# How a steady chlorine etch responds to one change: the energetic span

A germanium surface etches steadily by the net reaction

$$\mathrm{Ge(s)+2\,Cl_2(g)\rightarrow GeCl_4(g)}.$$

Starting from one operating point, we make each of five changes alone: more chlorine, more GeCl₄ above the surface, a higher temperature, a lower transition state, and a more strongly bound intermediate. Does the etch rate rise or fall, and by what factor? We derive the rate of the cycle, turn it into a rule for changes, and answer each case first by reasoning and then by calculation.

## The cycle and its premises

The model surface consists of equivalent sites, each of which runs through three reversible steps:

1. A bare site (intermediate 1) takes up Cl₂ and becomes a surface dichloride (intermediate 2).
2. The dichloride takes up a second Cl₂ and becomes adsorbed GeCl₄ (intermediate 3).
3. GeCl₄ leaves and exposes a new bare site, equivalent to the first.

One turn removes one Ge atom and restores the surface. The results hold under these premises:

- The sites are independent, their number is constant, and the cycle has no side branch.
- The gases are ideal and share the surface temperature $T$. Their partial pressures at the surface are held at $p$ for Cl₂ and $q$ for GeCl₄.
- Every step is thermal and obeys transition-state theory with a transmission coefficient of one.
- The fraction $\theta_j$ of sites in intermediate $j$ is constant in time.

In a cycle of $N$ steps, step $i$ leads from intermediate $i$ over transition state $i$ to intermediate $i+1$. The molar Gibbs energies of these states, called levels, are $G_j$ for intermediates and $G_i^\ddagger$ for transition states. Intermediate $N+1$ is intermediate 1 one turn later, so $\theta_{N+1}=\theta_1$ and $G_{N+1}=G_1+G_r$, where $G_r$ is the Gibbs energy of the net reaction.

Every level refers to the same set of atoms: the site, the solid beneath it and the gas molecules at their actual pressures. We set $G_1=0$. A state reached by taking up $m$ molecules of Cl₂ and releasing $n$ molecules of GeCl₄ then has the level

$$G=H^\circ-TS^\circ-mRT\ln\frac{p}{p^\circ}+nRT\ln\frac{q}{p^\circ}. \tag{1}$$

Here $R$ is the gas constant and the standard pressure $p^\circ$ is 100 kPa. The standard enthalpy $H^\circ$ and entropy $S^\circ$ are counted from intermediate 1 and taken as independent of temperature.

With $\nu=k_BT/h$, formed from the Boltzmann and Planck constants, the forward and reverse rate constants per site are

$$k_i=\nu\,e^{-(G_i^\ddagger-G_i)/RT},\qquad k_{-i}=\nu\,e^{-(G_i^\ddagger-G_{i+1})/RT}. \tag{2}$$

The pressures enter through the levels: $k_1$ and $k_2$ are proportional to $p$, and $k_{-3}$ is proportional to $q$.

## The rate of the cycle

In the steady state every step carries the same net rate per site,

$$r=k_i\theta_i-k_{-i}\theta_{i+1}.$$

Define $u_j=\theta_je^{G_j/RT}$ and $z=e^{G_r/RT}$, so that $u_{N+1}=zu_1$. Inserting (2) gives

$$u_i-u_{i+1}=\frac{r}{\nu}\,e^{G_i^\ddagger/RT}.$$

Add these equations for $i=j,\dots,N$, and separately for $i=1,\dots,j-1$. The inner terms cancel and leave

$$u_j-zu_1=\frac{r}{\nu}\sum_{i\ge j}e^{G_i^\ddagger/RT},\qquad u_1-u_j=\frac{r}{\nu}\sum_{i<j}e^{G_i^\ddagger/RT}.$$

Multiplying the second equation by $z$ and adding it to the first eliminates $u_1$. In terms of the coverage,

$$(1-z)\,\theta_j=\frac{r}{\nu}\sum_i e^{E_{ij}/RT}, \tag{3}$$

where

$$E_{ij}=\begin{cases}G_i^\ddagger-G_j, & i\ge j,\\ G_i^\ddagger-G_j+G_r, & i<j.\end{cases} \tag{4}$$

We call $E_{ij}$ the span $(i,j)$. It is the rise in Gibbs energy from intermediate $j$ forward to the next occurrence of transition state $i$. For $i<j$ that occurrence lies in the following turn, whose levels are all shifted by $G_r$.

The coverages add up to one, so summing (3) over $j$ gives the rate:

$$r=\frac{\nu\,(1-z)}{D},\qquad D=\sum_{i,j}e^{E_{ij}/RT}. \tag{5}$$

Dividing numerator and denominator by $z$ puts it in the form

$$r=\frac{k_BT}{h}\,\frac{e^{-G_r/RT}-1}{\sum_{i,j}\exp\left[(G_i^\ddagger-G_j-g_{ij})/RT\right]},$$

with $g_{ij}=G_r$ if transition state $i$ follows intermediate $j$ within the turn ($i\ge j$), and $g_{ij}=0$ otherwise.

Since $D$ is positive, the surface etches when $G_r<0$ and the net rate vanishes when $G_r=0$. We take $G_r<0$ from here on. The surface recedes at the speed $v=dr$, where $d$ is the number of sites per area times the volume per atom of the solid. At fixed $d$, a factor in $r$ is the same factor in $v$.

## A rule for changes

Give each span its share of the denominator, $w_{ij}=e^{E_{ij}/RT}/D$. These weights are positive and add up to one. Equations (3) and (5) show that the sum over transition states is a coverage, and the sum over intermediates defines the degree of rate control $X_i$:

$$\theta_j=\sum_i w_{ij},\qquad X_i=\sum_j w_{ij}. \tag{6}$$

Let primes mark the values after a change that multiplies the term $(i,j)$ of $D$ by a factor $f_{ij}$. Then $D'=D\sum w_{ij}f_{ij}$, and

$$\frac{r'}{r}=\frac{T'}{T}\,\frac{1-z'}{1-z}\,\frac{1}{\sum_{i,j}w_{ij}f_{ij}}. \tag{7}$$

Equation (7) holds for changes of any size within the premises. To predict a response, find the spans that the change touches, look up their weights, and multiply each weight by its factor.

The largest $E_{ij}$ is called the energetic span. The single-span estimate of $r'/r$ takes the term of (5) that is largest at the starting point and keeps that same term alone both before and after the change, with $z$ set to zero. We compare it with (7) in each case.

## The operating point

The temperature is 500 K, the Cl₂ pressure is 100 Pa and the GeCl₄ pressure is 1 Pa. The net reaction has an assumed standard enthalpy $H_r$ of −500 kJ/mol and an assumed standard entropy of −130 J/(mol K). These and all other enthalpies and entropies in the following table are assumed parameters of a model cycle, so every result below is the model's and is not a measured property of germanium. The last column follows from (1).

| State | $m$ | $n$ | $H^\circ$ (kJ/mol) | $S^\circ$ (J/(mol K)) | Level (kJ/mol) |
|---|---|---|---|---|---|
| Bare site | 0 | 0 | 0 | 0 | 0 |
| Transition state 1 | 1 | 0 | 20 | -120 | 108.7 |
| Dichloride | 1 | 0 | -300 | -150 | -196.3 |
| Transition state 2 | 2 | 0 | -270 | -280 | -72.6 |
| Adsorbed GeCl₄ | 2 | 0 | -620 | -280 | -422.6 |
| Transition state 3 | 2 | 0 | -490 | -250 | -307.6 |
| New bare site | 2 | 1 | −500 | −130 | -425.4 |

The last level is $G_r$. With $RT$ equal to 4.16 kJ/mol, it makes $z$ equal to 3.6 × 10⁻⁴⁵. The four largest of the nine spans are listed next, together with their enthalpies $H_{ij}$, which are formed by applying (4) to the column $H^\circ$.

| Span | Meaning | $E_{ij}$ (kJ/mol) | $H_{ij}$ (kJ/mol) | $w_{ij}$ |
|---|---|---|---|---|
| (2,2) | second Cl₂ uptake | 123.7 | 30 | 0.859 |
| (3,3) | GeCl₄ release | 115.0 | 130 | 0.106 |
| (1,1) | first Cl₂ uptake | 108.7 | 20 | 0.0233 |
| (1,3) | release, then first uptake | 105.9 | 140 | 0.0117 |

The other five weights add up to 4.0 × 10⁻²¹; the calculations keep all nine. The energetic span is $E_{22}$. By (6), the dichloride covers a fraction 0.859 of the sites, adsorbed GeCl₄ covers 0.117, and 0.0233 are bare.

Equation (5) gives 1.07 turns per site per second. With an assumed $d$ of 0.1 nm, the surface recedes at 0.107 nm/s.

## Change 1: double the chlorine pressure

**Reasoning.** The span (2,2) includes the uptake of one Cl₂, so doubling $p$ lowers it by $RT\ln 2$ and halves its term. The single-span estimate is therefore twice the rate. The release term (3,3) contains no chlorine pressure and holds about a tenth of the weight. The rate should rise by a factor that falls short of 2 by about a tenth.

**Calculation.** Let $p'=xp$ and $q'=yq$. By (1) and (4), a term gains a factor $1/x$ for each Cl₂ taken up along its span, and a factor $y$ if the span reaches into the next turn. Equation (7) becomes

$$\frac{r'}{r}=\frac{1-zy/x^2}{1-z}\left[w_{33}+\frac{w_{11}+w_{22}+w_{32}+yw_{13}}{x}+\frac{w_{21}+w_{31}+y(w_{12}+w_{23})}{x^2}\right]^{-1}. \tag{8}$$

For $x=2$ and $y=1$ the rate is multiplied by **1.81**. Differentiating (8) at $x=y=1$ gives the reaction order in chlorine,

$$\frac{\partial\ln r}{\partial\ln p}=w_{11}+w_{22}+w_{32}+w_{13}+2(w_{21}+w_{31}+w_{12}+w_{23})+\frac{2z}{1-z},$$

which is 0.894. As $x$ grows without limit, the bracket in (8) tends to $w_{33}$ and the rate tends to the release constant $k_3$. More chlorine can therefore raise the rate by at most a factor of 9.47.

## Change 2: let GeCl₄ accumulate

The GeCl₄ pressure rises from 1 Pa to 100 Pa at fixed chlorine pressure.

**Reasoning.** The new value of $z$ is 3.6 × 10⁻⁴³, so the numerator of (5) stays close to $\nu$. The span (2,2) does not contain $q$, and the single-span estimate is no change. The span (1,3), however, reaches into the next turn. By (2) its term is

$$e^{E_{13}/RT}=\nu\,\frac{k_{-3}}{k_1k_3},$$

which compares the return of GeCl₄ to a bare site with the capture of Cl₂ by that site. Its weight is about one percent, and the change multiplies it by 100. The term becomes comparable to the whole original sum, so the rate should fall to about half.

**Calculation.** Put $x=1$ in (8) and write $W=w_{12}+w_{13}+w_{23}$, which equals 0.0117. Then

$$\frac{r'}{r}=\frac{1-yz}{1-z}\,\frac{1}{1+(y-1)W}.$$

The rate is multiplied by **0.463**. The weight of (1,3) rises to 0.542, so $E_{13}$ is now the energetic span, and adsorbed GeCl₄ covers a fraction 0.591 of the sites. The product thus slows the etch by occupying sites, although the net reaction remains far from equilibrium.

In the other direction, removing all GeCl₄ ($y=0$) multiplies the rate by 1.012. The gain from removal is much smaller than the loss from accumulation, because removal can take no more than the weight $W$ out of the sum.

Equation (8) also applies to the floor of a recess that sees less Cl₂ and more GeCl₄ than its opening. With $x<1$ and $y>1$ the numerator falls and the bracket grows, so the floor etches more slowly than the same surface at the opening.

## Change 3: raise the temperature

The temperature rises from 500 K to 525 K at fixed partial pressures.

**Reasoning.** By (1), $E_{ij}/RT$ equals $H_{ij}/RT$ plus a part that does not depend on temperature. The response is therefore set by the enthalpies of the spans. All four leading spans have positive enthalpies, so their terms shrink and the rate rises.

The enthalpy of (2,2), together with the prefactor $\nu$, gives a single-span estimate of 1.48. The terms (3,3) and (1,3) have larger enthalpies and shrink faster, so the gain should be somewhat larger than this.

**Calculation.** In (7) put

$$f_{ij}=\exp\left[\frac{H_{ij}}{R}\left(\frac1{T'}-\frac1T\right)\right],$$

and obtain $z'/z$ from the same expression with the reaction enthalpy $H_r$ in place of $H_{ij}$. The rate is multiplied by **1.61**.

Differentiating (5) gives the apparent activation energy,

$$E_a\equiv RT^2\,\frac{\partial\ln r}{\partial T}=RT+\sum_{i,j}w_{ij}H_{ij}+\frac{z}{1-z}\,H_r,$$

which is 45.8 kJ/mol at the operating point. This is less than half the energetic span, because $E_{22}$ also contains the entropy lost in taking a Cl₂ molecule out of the gas. Using $E_{22}$ as an Arrhenius energy would overestimate the gain, giving a factor of 4.13.

Heating moves weight away from the spans of high enthalpy. At 525 K the apparent activation energy has fallen to 38.1 kJ/mol, so the Arrhenius plot of the model is curved although every $H^\circ$ is constant.

## Change 4: lower one transition state

One transition state is lowered by $\delta$, taken as 10 kJ/mol, while all other levels stay fixed. The forward and reverse constants of that step both grow by $f=e^{\delta/RT}$, which is 11.1.

**Reasoning.** Transition state 1 is the highest level in the table, but its degree of rate control $X_1$ is 0.0350. Lowering it should gain a few percent.

Transition state 2 has $X_2$ equal to 0.859, and the single-span estimate for lowering it is the full factor $f$. The terms that do not contain it, however, keep their combined weight of 0.141, while the rest of the sum shrinks to 0.0775. The gain should lie between four and five.

**Calculation.** Every term containing transition state $i$ is divided by $f$, and $z$ is unchanged. Equations (6) and (7) give

$$\frac{r'}{r}=\frac{1}{1-X_i+X_i/f}. \tag{9}$$

The factor is **4.58** for transition state 2 and **1.033** for transition state 1. However large $\delta$ is, (9) stays below $1/(1-X_i)$, which is 7.11 for transition state 2. After that state has been lowered by 10 kJ/mol, $E_{22}$ lies below $E_{33}$, and the release of GeCl₄ sets the energetic span.

The answer depends on the operating point through the weights. At the GeCl₄ pressure of Change 2, $X_1$ has grown to 0.553, and the same lowering of transition state 1 multiplies the rate by 2.01. Faster capture of Cl₂ then claims bare sites before GeCl₄ returns to them.

## Change 5: bind one intermediate more strongly

One intermediate is lowered by the same $\delta$, with the transition states and $G_r$ fixed.

**Reasoning.** Every span that starts from this intermediate grows by $\delta$, so the rate must fall. The size of the fall is set by the coverage of that intermediate. The dichloride covers most sites, so lowering it should cost nearly the full factor $f$ and leave about a tenth of the rate. Adsorbed GeCl₄ covers about a tenth of the sites. Multiplying that share by $f$ roughly doubles the sum, so the rate should fall to about half.

**Calculation.** Every term containing intermediate $j$ is multiplied by $f$, and (6) and (7) give

$$\frac{r'}{r}=\frac{1}{1-\theta_j+\theta_jf}. \tag{10}$$

The factor is **0.103** for the dichloride and **0.458** for adsorbed GeCl₄.

The rate ratio $r'/r$ from (9) and (10) is plotted against the lowering $\delta$ of one level at a time, with the temperature held at 500 K and the pressures at 100 Pa of Cl₂ and 1 Pa of GeCl₄. The gain from lowering a transition state levels off at $1/(1-X_i)$, which is 7.11 for transition state 2 and only 1.04 for transition state 1. The loss from lowering an intermediate does not level off: for the dichloride the rate falls nearly as $1/f$ from the start, and the curve for adsorbed GeCl₄ approaches the same slope once that intermediate covers most sites.

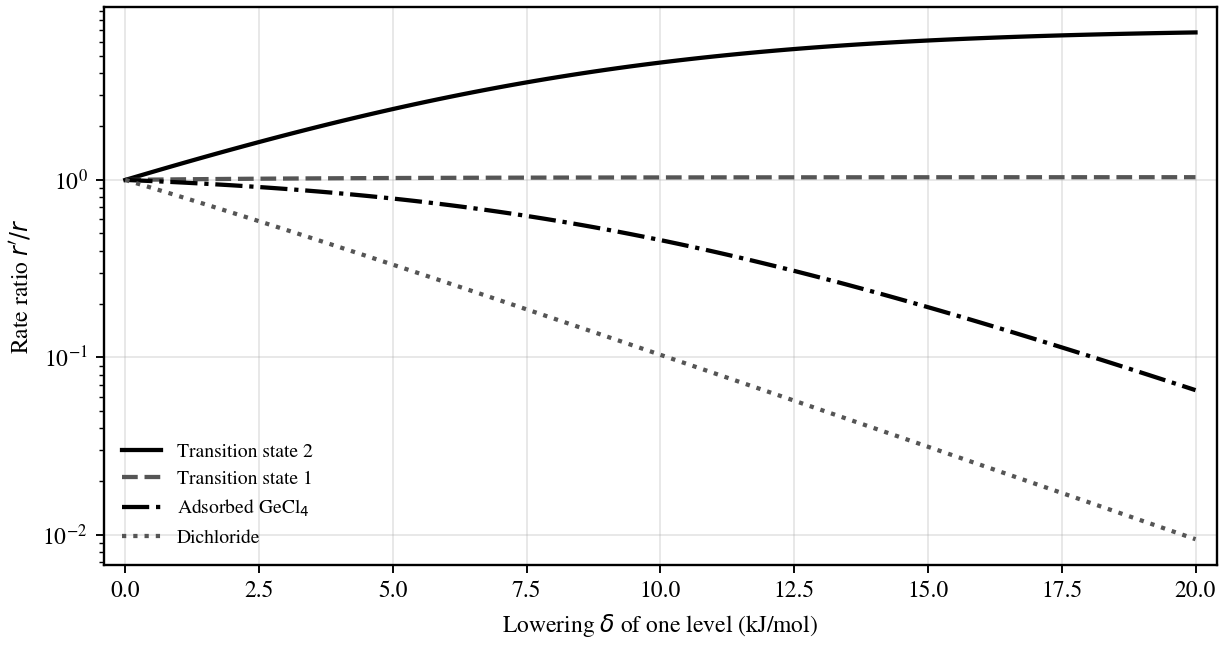

Equation (10) is also a statement about selectivity. Take two model surfaces with the same $d$ and the same levels, except that the second binds the dichloride more strongly by $\delta$. In the same gas, the first etches 9.67 times as fast as the second.

If transition state 2 falls by $\delta$ together with the dichloride, $E_{22}$ is unchanged. The terms (1,2) and (3,2) are multiplied by $f$, and the terms (2,1) and (2,3) are divided by $f$. All four belong to the five small weights, and (7) gives a factor of 1.000. The selectivity of the two model surfaces therefore comes from the difference between the level of the dichloride and that of transition state 2.

## The answers side by side

| Change | Single-span estimate of $r'/r$ | $r'/r$ from all nine terms |
|---|---|---|
| Cl₂ pressure doubled | 2 | 1.81 |
| GeCl₄ pressure raised to 100 Pa | 1 | 0.463 |
| Temperature raised to 525 K | 1.48 | 1.61 |
| Transition state 2 lowered | 11.1 | 4.58 |
| Transition state 1 lowered | 1 | 1.03 |
| Dichloride lowered | 0.0902 | 0.103 |
| Adsorbed GeCl₄ lowered | 1 | 0.458 |

The single-span estimate gives the correct sign for the four changes that act on the term (2,2). It predicts no response to the other three, and two of those roughly halve the rate. By (7), a term governs the response when its product $w_{ij}f_{ij}$ dominates the new sum, even if its weight at the starting point is small.